# Abnormal grain growth driven by surface energy

A film has two faces, and a grain that spans the film carries energy on both. If one crystal orientation has a lower face energy than its surroundings, the film lowers its face energy when grains of that orientation spread. The derivation below turns this into a growth rate, a critical radius, a limiting speed and a growth time.

## Premises and conventions

1. **Geometry.** The film has uniform thickness $h$. Every grain spans it from the substrate interface to the top surface, and every grain boundary is vertical. The faces stay flat and the film volume stays constant.
2. **The favoured grain.** One grain is a cylinder of radius $r$ and height $h$. Its radius is its one degree of freedom.
3. **Face energies.** Let $\gamma_\mathrm{m}$ be the energy of top surface plus substrate interface per unit film area in the matrix, and $\gamma_\mathrm{g}$ the same sum for the favoured grain. Define
$$\Delta G=\gamma_\mathrm{m}-\gamma_\mathrm{g}.$$
A positive $\Delta G$ means that the cylinder has the lower face energy. Both faces are included in this sum, so no further factor of two appears.
4. **Boundary energy.** All grain boundaries, including the cylinder wall, have the same energy $g_b>0$ per unit boundary area.
5. **Bulk energy.** All grains have the same bulk free energy per volume.
6. **Matrix.** The matrix consists of equal regular hexagonal grains. Its radius $r_0$ is the radius of the circle inscribed in a hexagon. The matrix outside the cylinder does not change with time.
7. **Averaging.** The moving wall is treated as if it swept a uniform medium with the average boundary content of the matrix.
8. **Kinetics.** The wall moves at a speed proportional to the free energy released per unit volume swept. The factor is the mobility $M>0$, which is constant in time.

Premise 6 is consistent with premise 4. In a regular hexagonal network the boundaries are straight, so curvature does not drive them. At each junction three equal boundary tensions meet at equal angles and cancel.

## Step 1: boundary energy stored in the matrix

Consider one hexagon in plan view. Lines from its centre to its corners divide it into six triangles. Each has a side of the hexagon as base and $r_0$ as height. If the perimeter is $P_\mathrm{hex}$, the area is therefore
$$A_\mathrm{hex}=\tfrac12 P_\mathrm{hex}\,r_0 .$$

Each boundary is shared by two grains, so half of the perimeter belongs to each hexagon. The boundary length per unit film area is
$$\frac{P_\mathrm{hex}/2}{A_\mathrm{hex}}=\frac1{r_0}.$$

A boundary of length $L$ has area $Lh$ and energy $g_bLh$. The matrix thus stores boundary energy $g_bh/r_0$ per unit film area, or $g_b/r_0$ per unit volume. The wall releases this energy as it sweeps through the matrix.

## Step 2: free energy of the film with one favoured grain

Take a patch of film of fixed area $A$ that contains the cylinder. Its free energy has three parts that depend on $r$:

- The remaining matrix has area $A-\pi r^2$. It carries face energy $\gamma_\mathrm{m}$ and boundary energy $g_bh/r_0$ per unit area.
- The cylinder has face energy $\gamma_\mathrm{g}=\gamma_\mathrm{m}-\Delta G$ on plan area $\pi r^2$.
- The cylinder wall has area $2\pi rh$ and energy $2\pi rhg_b$.

The bulk contribution is constant by premises 1 and 5. Apart from that constant,
$$F(r)=(A-\pi r^2)\left(\gamma_\mathrm{m}+\frac{g_bh}{r_0}\right)+\pi r^2(\gamma_\mathrm{m}-\Delta G)+2\pi rhg_b .$$

The terms in $\gamma_\mathrm{m}$ combine to the constant $A\gamma_\mathrm{m}$. Subtracting the value at $r=0$ gives
$$F(r)-F(0)=-\pi r^2h\left(\frac{\Delta G}{h}+\frac{g_b}{r_0}\right)+2\pi rhg_b .$$

The first term grows with the area of the cylinder, the second with its circumference. This difference in powers of $r$ is the origin of the critical radius.

## Step 3: driving pressure on the wall

Differentiate the free energy:
$$\frac{dF}{dr}=-2\pi rh\left(\frac{\Delta G}{h}+\frac{g_b}{r_0}\right)+2\pi hg_b .$$

When the radius increases by $dr$, the wall sweeps the volume $dV=2\pi rh\,dr$. The driving pressure is the free energy released per unit volume swept:
$$p=-\frac{dF}{dV}=-\frac1{2\pi rh}\frac{dF}{dr}
=\frac{\Delta G}{h}+\frac{g_b}{r_0}-\frac{g_b}{r}.$$

Each term has a separate meaning:

- $\Delta G/h$ is the gain in face energy. A swept plan area $dA$ gains $\Delta G\,dA$, and the corresponding volume is $h\,dA$.
- $g_b/r_0$ is the energy of matrix boundaries that disappear.
- $-g_b/r$ is the cost of lengthening the cylinder wall.

Energy per area divided by length is energy per volume, which has the dimension of pressure.

## Step 4: growth law

Premise 8 states $dr/dt=Mp$. Hence
$$\boxed{\frac{dr}{dt}=M\left(\frac{\Delta G}{h}+\frac{g_b}{r_0}-\frac{g_b}{r}\right)}$$

With pressure in J/m³ and speed in m/s, the mobility has the unit m⁴/(J s).

The law lowers the free energy in both directions of motion. Since $dF/dt=-p\,dV/dt$ and $dV/dt=2\pi rh\,Mp$,
$$\frac{dF}{dt}=-2\pi rh\,M p^2\le0 .$$

To isolate the role of the faces, compare the favoured grain with a cylinder of the same radius and mobility whose face energy equals that of the matrix. The second grain has $\Delta G=0$. The difference between their speeds is
$$\left(\frac{dr}{dt}\right)_{\Delta G}-\left(\frac{dr}{dt}\right)_{0}=\frac{M\,\Delta G}{h}.$$

The radius has dropped out. At $r=r_0$ the boundary terms cancel, so the neutral grain stands still while the favoured grain grows at $M\Delta G/h$.

## Step 5: critical radius

Write the part of the pressure that does not depend on $r$ as
$$P=\frac{\Delta G}{h}+\frac{g_b}{r_0}.$$

For $\Delta G>0$, $P$ is positive. The pressure $p=P-g_b/r$ rises with $r$ and vanishes at
$$\boxed{r_c=\frac{g_b}{P}=\frac{g_b}{\Delta G/h+g_b/r_0}}$$

A grain with $r>r_c$ grows and one with $r<r_c$ shrinks. At $r=r_c$ it stands still, but this balance is unstable: the free energy has a maximum there, since
$$\frac{d^2F}{dr^2}=-2\pi hP<0 .$$

The height of the maximum follows from inserting $r_c=g_b/P$ into the result of Step 2:
$$F(r_c)-F(0)=-\pi hg_br_c+2\pi hg_br_c=\pi hg_br_c .$$

The influence of the faces is measured by the dimensionless ratio
$$S=\frac{\Delta G/h}{g_b/r_0}=\frac{\Delta G\,r_0}{g_bh},$$
which gives
$$r_c=\frac{r_0}{1+S}.$$

For positive $S$ the critical radius is smaller than $r_0$. Favoured grains with $r_c<r<r_0$ grow, although neutral grains of the same size shrink. In this window the face energy decides the direction of motion.

The sign convention also covers an unfavoured grain, with $\Delta G<0$. If $-1<S<0$, $P$ remains positive and the critical radius exceeds $r_0$. If $S\le-1$, $P$ is zero or negative, so $p$ is negative at every finite radius and the grain shrinks whatever its size.

## Step 6: limiting speed

From here on, take $P>0$. As $r$ increases, $g_b/r$ tends to zero, and the speed tends to
$$\boxed{v_\infty=MP=M\left(\frac{\Delta G}{h}+\frac{g_b}{r_0}\right)}$$

The growth law then has the compact form
$$\frac{dr}{dt}=v_\infty\left(1-\frac{r_c}{r}\right).$$

At $r=2r_c$ the wall moves at half its limiting speed. At $r=10r_c$ it moves at nine tenths of it.

The critical radius and the limiting speed are linked by
$$r_cv_\infty=Mg_b .$$

A change in $\Delta G$, $h$ or $r_0$ that lowers the critical radius therefore raises the limiting speed by the same factor, provided that $M$ and $g_b$ stay fixed.

## Step 7: time to reach a given radius

Introduce the scaled radius and time
$$x=\frac r{r_c},\qquad \tau=\frac{v_\infty t}{r_c}.$$

The growth law becomes
$$\frac{dx}{d\tau}=1-\frac1x=\frac{x-1}{x}.$$

Separate the variables and use $x/(x-1)=1+1/(x-1)$. With $x=x_i$ at $\tau=0$, integration gives
$$\tau=x-x_i+\ln\frac{x-1}{x_i-1}.$$

The argument of the logarithm is positive because a grain stays on its own side of $x=1$. In the original variables, with initial radius $r_i$,
$$\boxed{t=\frac1{v_\infty}\left[r-r_i+r_c\ln\frac{r-r_c}{r_i-r_c}\right]}$$

For a growing grain the first part, $(r-r_i)/v_\infty$, is the time needed at the limiting speed. The logarithm adds the delay caused by the slower start. The closer the initial radius lies to $r_c$, the longer this delay is.

The relation can also be solved for the radius. Exponentiation gives
$$(x-1)e^{x-1}=(x_i-1)e^{x_i-1+\tau}.$$

Let $W$ be the principal branch of the Lambert function, defined by $We^W=z$ with $W\ge-1$. Since $x\ge0$, the quantity $x-1$ lies on this branch, and
$$x(\tau)=1+W\!\left[(x_i-1)e^{x_i-1+\tau}\right].$$

### Growing grains

If $x_i>1$, the speed is positive and rises as the grain grows. The radius therefore increases without bound in the unbounded matrix. Rearranging the time formula gives
$$r=r_i+v_\infty t-r_c\ln\frac{r-r_c}{r_i-r_c}.$$

The speed approaches a constant, yet the distance by which the grain lags behind $r_i+v_\infty t$ grows logarithmically. A straight line fitted to late radii thus does not extrapolate back to the initial radius.

### Shrinking grains

If $0<x_i<1$, the grain vanishes when $x=0$. The time formula then gives
$$t_\mathrm{vanish}=\frac{r_c}{v_\infty}\left[-x_i-\ln(1-x_i)\right].$$

For small $x_i$ the bracket has the leading term $x_i^2/2$. With $r_cv_\infty=Mg_b$, the lifetime tends to $r_i^2/(2Mg_b)$. Neither the faces nor the matrix appear in this leading term, because the wall curvature dominates the pressure as $r$ tends to zero.

## Step 8: effect of film thickness

Two comparisons have to be kept apart.

**Same matrix radius.** Keep $r_0$, $M$, $g_b$ and a positive $\Delta G$ fixed while $h$ changes. Then
$$v_\infty=\frac{M\Delta G}{h}+\frac{Mg_b}{r_0}.$$

A plot of $v_\infty$ against $1/h$ is a straight line with slope $a=M\Delta G$ and intercept $b=Mg_b/r_0$. Their ratio removes the mobility:
$$\frac{\Delta G}{g_b}=\frac{a}{b\,r_0}.$$

The face term equals the matrix-boundary term at the thickness
$$h_*=\frac{\Delta G\,r_0}{g_b}.$$

Since $S=h_*/h$, the face term is the larger one in films thinner than $h_*$.

**Matrix radius proportional to thickness.** Now let $r_0=kh$ with constant $k$. Insertion gives
$$r_c=\frac{h}{\Delta G/g_b+1/k},\qquad
v_\infty=\frac{M}{h}\left(\Delta G+\frac{g_b}{k}\right).$$

The critical radius is proportional to $h$ and the limiting speed to $1/h$. The time scale $r_c/v_\infty$ is then proportional to $h^2$. If the initial and final radii are also fixed multiples of $h$, halving the thickness reduces the growth time to one quarter.

## Numerical illustration: (111) grains in a thin silver film

Consider a model of a 30 nm Ag film on oxidised Si, annealed at constant temperature. The matrix radius is set at $r_0=$ 20 nm. The (111) grains are the favoured ones, with these assumed parameters:

- face-energy advantage $\Delta G=$ 0.1 J/m²
- boundary energy $g_b=$ 0.4 J/m²
- mobility $M=$ 10⁻¹⁷ m⁴/(J s)

The results belong to this model and are not measured properties of silver.

**Pressures.** The face term is $\Delta G/h=$ 3.33 MPa and the matrix-boundary term is $g_b/r_0=$ 20 MPa. Their sum is $P=$ 23.3 MPa. The matrix boundaries supply the larger part. The two terms would be equal at a thickness $h_*=$ 5 nm.

**Critical radius and speed.** The ratio of the terms is $S=$ 0.167. It follows that
$r_c=$ 17.1 nm and $v_\infty=$ 0.233 nm/s.

**Selection by face energy.** A grain of radius 18 nm lies between $r_c$ and $r_0$. If it is a (111) grain, its radius changes at 0.0111 nm/s. If its face energy equals that of the matrix, the rate is −0.0222 nm/s. The first grain grows and the second shrinks, at the same size and in the same matrix.

Grain radius $r$ is varied in the plot of the wall speed for both kinds of grain, with $h=$ 30 nm, $r_0=$ 20 nm and the assumed values of $\Delta G$, $g_b$ and $M$ held fixed. The face energy lifts the (111) curve above the neutral one by the same 0.0333 nm/s at every radius. Its zero therefore lies at $r_c$ instead of $r_0$, and between these two radii only the (111) grain grows.

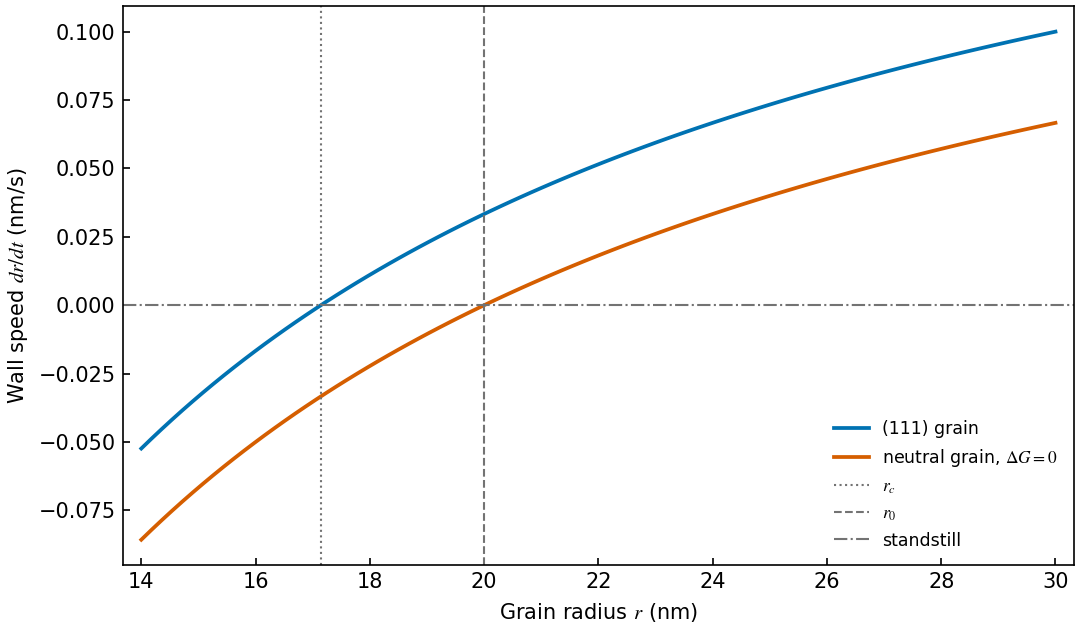

**Growth.** A (111) grain that starts at $r_i=r_0$ follows this schedule:

| Radius (nm) | Speed (nm/s) | Time (s) |
|---:|---:|---:|
| 20 | 0.0333 | 0 |
| 50 | 0.153 | 308 |
| 100 | 0.193 | 590 |
| 200 | 0.213 | 1080 |
| 500 | 0.225 | 2430 |

At the last radius the speed is 96.6 % of its limit. Growth at the limiting speed from the start would have taken 2060 s, so the slow start costs 377 s.

**Shrinkage.** A (111) grain that starts at 15 nm is below the critical radius. It vanishes after 88.5 s, despite its lower face energy.